# Clean the surface or purify the crystal?

A nearly intrinsic germanium electrode in a liquid should have a small capacitance when its bands are flat. Suppose yours reads twice the expected value. Electronic states at the surface may be storing extra charge, or the crystal may contain unwanted donors. The first calls for a new surface treatment, the second for a purer crystal.

Very little of either is needed. About $1.2\times10^{11}$ surface states per cm² and eV would double the reading. So would $1.55\times10^{14}$ net donors per cm³, a few for every billion germanium atoms.

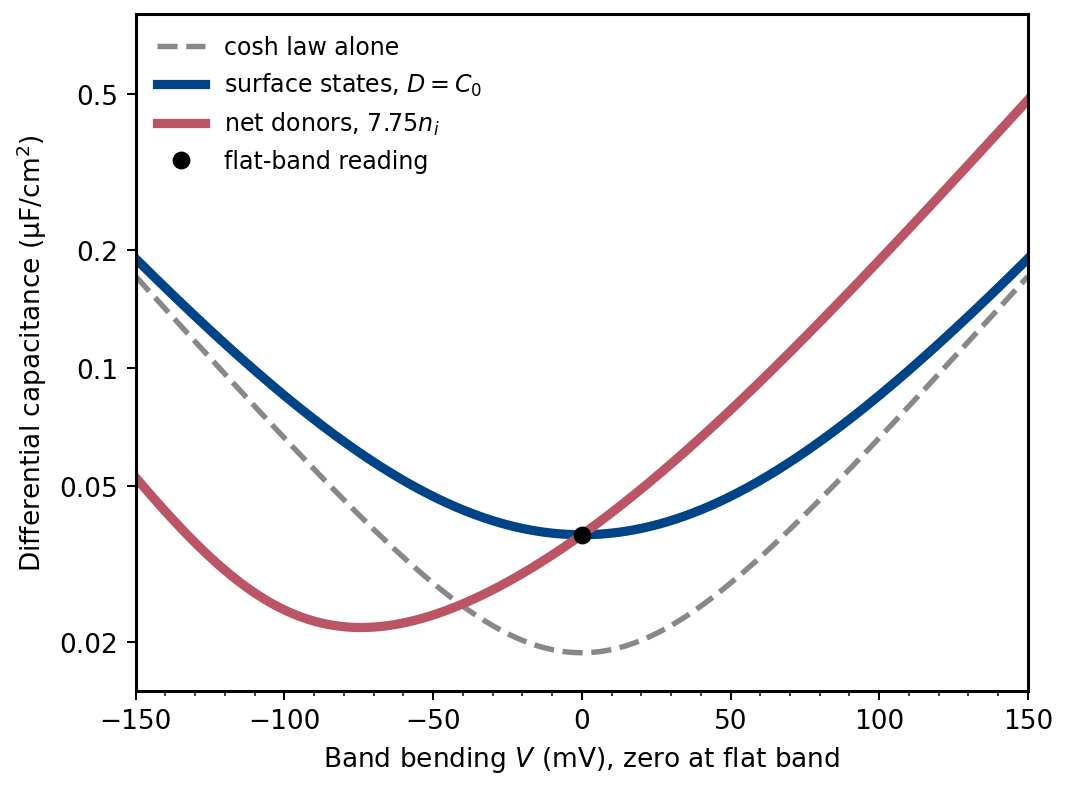

The curves are calculated from Poisson's equation for a model at 300 K with rough germanium values. The dashed curve is the ideal electrode. Both suspects pass through the black dot, so a more precise reading there would not separate them.

## Two readings instead of one

Measure 50 mV on either side of flat band. On the blue curve the two values agree. On the salmon curve the positive side exceeds the negative by a factor of more than three. Positive bending gathers the electrons that the donors supply. Negative bending first drives them away, and the capacitance recovers only once holes collect in their place.

Subtracting the two readings does more than reveal a tilt. Surface states spread evenly in energy add the same capacitance at every voltage, so they cancel in the difference. Even if both causes are present, what survives comes from the doping.

## If flat band is unknown

In practice the zero of the horizontal axis may be uncertain, and a shifted minimum then proves nothing. Its surroundings still do. Find the lowest point of the salmon curve and note how far to its right the dot lies. Go the same distance to the left: the capacitance there is roughly a third higher than at the dot. The blue curve, treated the same way about its own minimum, gives equal values. A sweep that covers both flanks can therefore detect this doping without a known flat-band potential.

Two precautions belong in the plan:

- **Go slowly.** Holes and surface states must both follow the voltage. For a carrier lifetime of 100 µs, stay well below about 1.6 kHz.
- **Repeat after re-treating the surface.** States bunched in energy could also produce a lopsided curve. A new treatment may alter their contribution, but it leaves the donors in the crystal. If the difference between paired readings at the same band bendings changes, the surface is involved.